\section*{One gold-plated shield between a 40~K and a 4~K stage}

\subsection*{Model and conventions}

I treat the two stages as large parallel plates at $T_1=$ 40~K and $T_2=$ 4~K, with a thin gold-plated copper sheet between them. All surfaces are opaque, gray and diffuse. Each has an emissivity $e$ with $0<e\le 1$, independent of wavelength, direction and temperature, so its absorptivity is $e$ and its reflectivity is $1-e$. The gaps are evacuated. I leave out edge losses, conduction through supports, interference and evanescent waves.

The sheet has emissivity $e_s$ on both faces and one temperature throughout its thickness. It exchanges heat by radiation alone, and the state is steady.

For numbers I use assumed emissivities: 0.05 for the hot stage, 0.08 for the cold stage and 0.02 for each gold-plated face. The fluxes below therefore belong to this model, not to a measured gold film.

I count the net flux $q$ per unit area as positive from hot to cold, and I write $E=\sigma T^4$. Let $J$ be the total flux leaving a surface, emitted plus reflected, and $G$ the flux arriving. For a surface that loses the net flux $q$,
\begin{equation}
J=eE+(1-e)G,\qquad q=J-G .
\end{equation}
Putting $G=J-q$ into the first relation gives
\begin{equation}
E-J=q\,\frac{1-e}{e}. \label{surface}
\end{equation}
So a surface acts as a resistance $(1-e)/e$ between its blackbody flux $E$ and its leaving flux $J$. For a surface that gains $q$, the left side becomes $J-E$. Across a gap, whatever leaves one face arrives at the other, so $q=J_{\rm hot}-J_{\rm cold}$ and the gap has resistance 1.

\subsection*{First attempt (wrong)}

This attempt contains an error and its final result is false. I mark its quantities with a cross.

Without a shield, I have two surfaces and one gap in series:
\begin{equation}
D_0=\frac{1-e_1}{e_1}+1+\frac{1-e_2}{e_2}
=\frac1{e_1}+\frac1{e_2}-1,\qquad
q_0=\frac{\sigma(T_1^4-T_2^4)}{D_0}. \label{bare}
\end{equation}

Now I insert a shield. It splits one gap into two, which adds a gap resistance of 1. The shield is a single sheet at a single temperature, so I give it one surface resistance:
\begin{equation}
\Delta D^{\times}=\frac{1-e_s}{e_s}+1=\frac1{e_s}. \label{fault}
\end{equation}
For $N$ shields this leads to
\begin{equation}
q_N^{\times}=\frac{\sigma(T_1^4-T_2^4)}{D_0+N/e_s}. \label{wrong}
\end{equation}
If all emissivities equal $e$, the attempt predicts
\begin{equation}
\frac{q_N^{\times}}{q_0}=\frac{2-e}{N+2-e}.
\end{equation}
For the single shield in the cryostat I get $q_1^{\times}=$ 1.78~mW/m$^2$.

\subsection*{The symptom}

I first try the black limit. At $e_s=1$, equation \eqref{fault} adds 1 per shield. That is correct, because a black face has no surface resistance and only the extra gap remains. This check cannot reveal a miscounted surface resistance.

Next I ask for the temperature of the shield. Each gap is itself a pair of plates, so \eqref{bare} applies to it with the denominators
\begin{equation}
D_a=\frac1{e_1}+\frac1{e_s}-1,\qquad
D_b=\frac1{e_s}+\frac1{e_2}-1 .
\end{equation}
The same flux crosses both gaps. Working inward from the hot stage and then from the cold stage, I obtain two values for the one shield temperature:
\begin{equation}
T_{s,\rm hot}^4=T_1^4-\frac{q_1^{\times}D_a}{\sigma},\qquad
T_{s,\rm cold}^4=T_2^4+\frac{q_1^{\times}D_b}{\sigma}.
\end{equation}
The hot side gives 25.0~K and the cold side gives 37.3~K. This contradicts the premise of one temperature. It also has the face toward the cold stage warmer than the face toward the hot stage.

The mismatch tells me what is missing. Subtracting the two expressions and using \eqref{wrong} with $N=1$ gives
\begin{equation}
\sigma\left(T_{s,\rm cold}^4-T_{s,\rm hot}^4\right)
=q_1^{\times}\left(D_a+D_b-D_0-\frac1{e_s}\right)
=q_1^{\times}\,\frac{1-e_s}{e_s}. \label{mismatch}
\end{equation}
The right side is the drop across one surface resistance of the shield.

\subsection*{The faulty line}

The fault is in \eqref{fault}, in the step from ``a single sheet at a single temperature'' to ``one surface resistance''. The shield has two faces. One absorbs from the hot gap and the other emits into the cold gap, and each has its own leaving flux $J$. Relation \eqref{surface} therefore applies twice. The common temperature means that the two resistances meet at the same value $E_s=\sigma T_s^4$; it does not merge them into one.

\subsection*{Mended derivation}

I start again from the bare pair, this time by following the reflections, so that the denominator does not rest on the resistance count. Plate 1 emits $e_1\sigma T_1^4$. Plate 2 absorbs the fraction $e_2$ at the first arrival and reflects the rest. A round trip, with one reflection at each plate, multiplies the travelling flux by $(1-e_1)(1-e_2)$, which is less than 1. The total absorbed by plate 2 from this emission is
\begin{equation}
\sigma T_1^4\,e_1e_2\sum_{n=0}^{\infty}\left[(1-e_1)(1-e_2)\right]^n
=\frac{\sigma T_1^4\,e_1e_2}{e_1+e_2-e_1e_2}
=\frac{\sigma T_1^4}{1/e_1+1/e_2-1}.
\end{equation}
The factor is symmetric in the two plates, so the emission of plate 2 absorbed by plate 1 has the same form with $T_2$. The difference is the net flux $q_0$ of \eqref{bare}, which is confirmed.

Now I place $N$ identical shields between the plates. In the steady state each shield passes on what it receives, so $q$ is the same in all $N+1$ gaps. In each gap, the difference of $\sigma T^4$ equals $q$ times the denominator of that gap. When I add these differences, the shield temperatures cancel and the denominators add:
\begin{equation}
D_N=\left(\frac1{e_1}+\frac1{e_s}-1\right)
+(N-1)\left(\frac2{e_s}-1\right)
+\left(\frac1{e_s}+\frac1{e_2}-1\right)
\end{equation}
for $N\ge1$. Collecting terms,
\begin{equation}
D_N=D_0+N\left(\frac2{e_s}-1\right),\qquad
q_N=\frac{\sigma(T_1^4-T_2^4)}{D_N}. \label{right}
\end{equation}
Each shield adds two surface resistances and one gap:
\begin{equation}
2\,\frac{1-e_s}{e_s}+1=\frac2{e_s}-1 .
\end{equation}

If all surfaces have the same emissivity $e$, then $D_0=2/e-1$ and $D_N=(N+1)D_0$, so
\begin{equation}
q_N=\frac{q_0}{N+1}.
\end{equation}
In this case the reduction does not depend on $e$.

I repeat the test that exposed the error. For $N=1$, $D_a+D_b=D_1$, so the two routes to the shield temperature must agree. Both give $T_s=$ 33.1~K.

\subsection*{Linearised form}

Let $T_m=(T_1+T_2)/2$ and $\Delta T=T_1-T_2$. Expanding the fourth powers about $T_m$ leaves
\begin{equation}
T_1^4-T_2^4=4T_m^3\,\Delta T\left[1+\left(\frac{\Delta T}{2T_m}\right)^2\right].
\end{equation}
As $\Delta T\to0$ at fixed $T_m$, the bracket tends to 1, and the heat transfer coefficient $h=q_N/\Delta T$ becomes
\begin{equation}
h=\frac{4\sigma T_m^3}{D_N}.
\end{equation}
It carries the same factor $1/D_N$ as the full flux. Between the two stages here the bracket is 1.67, so I keep the fourth powers for the numbers below.

\subsection*{Size of the error in the cryostat}

I take a plane area of 0.5~m$^2$ for the heat reaching the cold stage. The three cases are:

\begin{center}
\begin{tabular}{lccc}
\hline
Case & Denominator & Flux (mW/m$^2$) & Heat (mW)\\
\hline
No shield & 31.5 & 4.61 & 2.30\\
One shield, wrong count & 81.5 & 1.78 & 0.890\\
One shield, correct count & 130.5 & 1.11 & 0.556\\
\hline
\end{tabular}
\end{center}

The slip overstates the heat load by a factor of 1.60, an excess of 60.1\% over the correct value. The stage temperatures cancel from this factor, so within the model it depends on the emissivities and on $N$:
\begin{equation}
\frac{q_N^{\times}}{q_N}
=\frac{D_0+N(2/e_s-1)}{D_0+N/e_s}
=1+\frac{1/e_s-1}{D_0/N+1/e_s}.
\end{equation}
For $e_s<1$ the factor exceeds 1 and grows with $N$, because $D_0/N$ falls. Its limit for many shields is $2-e_s$, which is 1.98 for the assumed plating. The wrong count thus makes the shields look less effective than they are, by a factor that stays below 2.

The two curves for one shield meet at $e_s=1$, and for every smaller $e_s$ shown the wrong count lies above the correct one. They give the fluxes $q_1^{\times}$ and $q_1$ against the shield emissivity, with the stages held at 40~K and 4~K and their emissivities at $e_1=$ 0.05 and $e_2=$ 0.08. The horizontal line marks the flux $q_0$ without a shield.

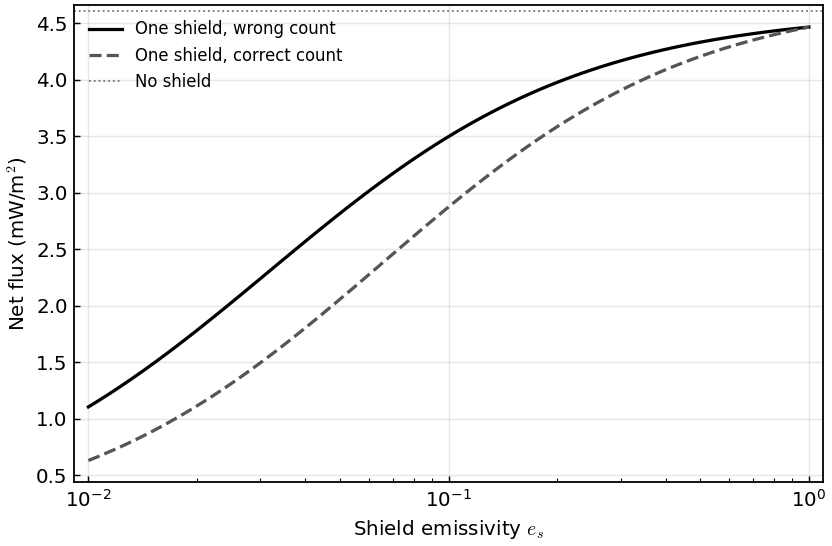

The error also changes a design. Suppose I allow at most 0.5~mW/m$^2$ at the cold stage and use identical shields. From \eqref{right} I need
\begin{equation}
N\ge\frac{\sigma(T_1^4-T_2^4)/q_{\max}-D_0}{2/e_s-1},
\end{equation}
and the smallest whole number is 3. The faulty formula has $1/e_s$ in place of $2/e_s-1$ and asks for 6. With the surface resistances counted correctly, I can leave out 3 of those shields and still meet the limit.